Where two semiconductors meet, an electron's lowest allowed energy can jump by a step $\Delta E$. Electrons spill from the high side, layer 2, to the low side, layer 1, until the electric field they create stops the flow. This field bends the energy bands by a voltage $V_1$ in layer 1 and $V_2$ in layer 2. For the doping chosen here, $V_1+V_2$ equals $\Delta E/e$ to within a millivolt, where $e$ is the elementary charge.

The curves come from a model at 300 K, with material values typical of III–V alloys and no fixed charge at the interface. $Q_1$ is the number of electrons gained by layer 1 per unit area, and $Q_2$ is the number lost by layer 2. Along each dashed line, $V_2$ is whatever remains of $\Delta E/e$ after $V_1$ is subtracted.

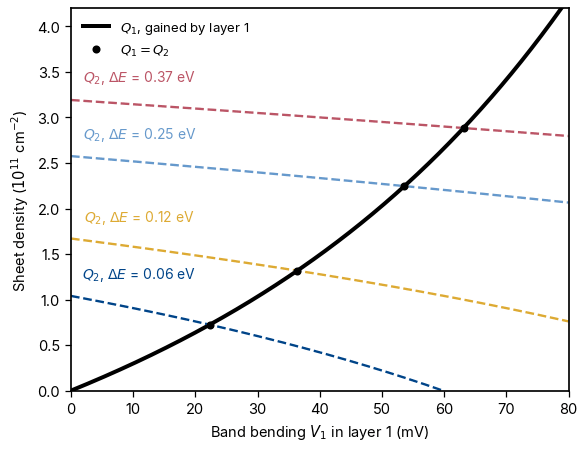

**Question.** Electrical measurements on a junction of this kind, with the same doping but an unknown step, show that layer 1 has gained $1.67\times10^{11}$ electrons per cm². An optical experiment will then determine $\Delta E$ from photon energies, without counting any charge. Which value should it find if the model holds?

- **A.** 0.08 eV
- **B.** 0.12 eV
- **C.** 0.16 eV
- **D.** 0.20 eV

**Answer: C.**

The electron count fixes both bendings, one at a time.

*Layer 1.* Go across from 1.67 on the vertical axis to the black curve, then down. The bending $V_1$ is a little over 40 mV.

*Layer 2.* With no fixed charge at the interface, layer 2 must have lost the same number of electrons. Look along the left edge of the figure for a dashed line that starts at this height: the yellow one does. At that edge $V_1=0$, so the whole 0.12 V lies across layer 2. The loss depends only on $V_2$, so a loss of this size means $V_2=0.12$ V in the unknown junction too.

The two bendings add up to the step:

$$\frac{\Delta E}{e}\approx 0.04\ \text{V}+0.12\ \text{V}=0.16\ \text{V}$$

You can test the rule that $V_2$ alone sets the loss. Compare the yellow line at $V_1=60$ mV with the left end of the dark blue line. In both places $V_2$ is 60 mV, and the heights agree. The dashed lines are pieces of a single curve, slid sideways by the change in $\Delta E/e$.

**Why the others fail**

- **A** subtracts the two bendings. The bands go down towards the interface in layer 1 and up in layer 2, so the two shifts together span the step. The figure rules out 0.08 eV as well: it lies between the two smallest steps drawn, and the black dots for both are below 1.67.
- **B** takes the left end of the yellow line for a finished junction. There, layer 2 has lost electrons but layer 1 has gained none. For a step of 0.12 eV, the charges balance at the black dot on the yellow line, which is clearly lower than 1.67.
- **D** adds the bending of layer 1 twice. A step of 0.20 eV with $V_1\approx0.04$ V would leave about 0.16 V for layer 2. Since 0.12 V is already enough to remove the measured number of electrons, layer 2 would lose too many.

The comparison with the optical result demands a careful electron count. From the light blue line's dot to the salmon line's dot, the charge rises by less than a third, while the step grows by nearly half. In this range, a small percentage error in the count therefore becomes a larger percentage error in the predicted step.

The run behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
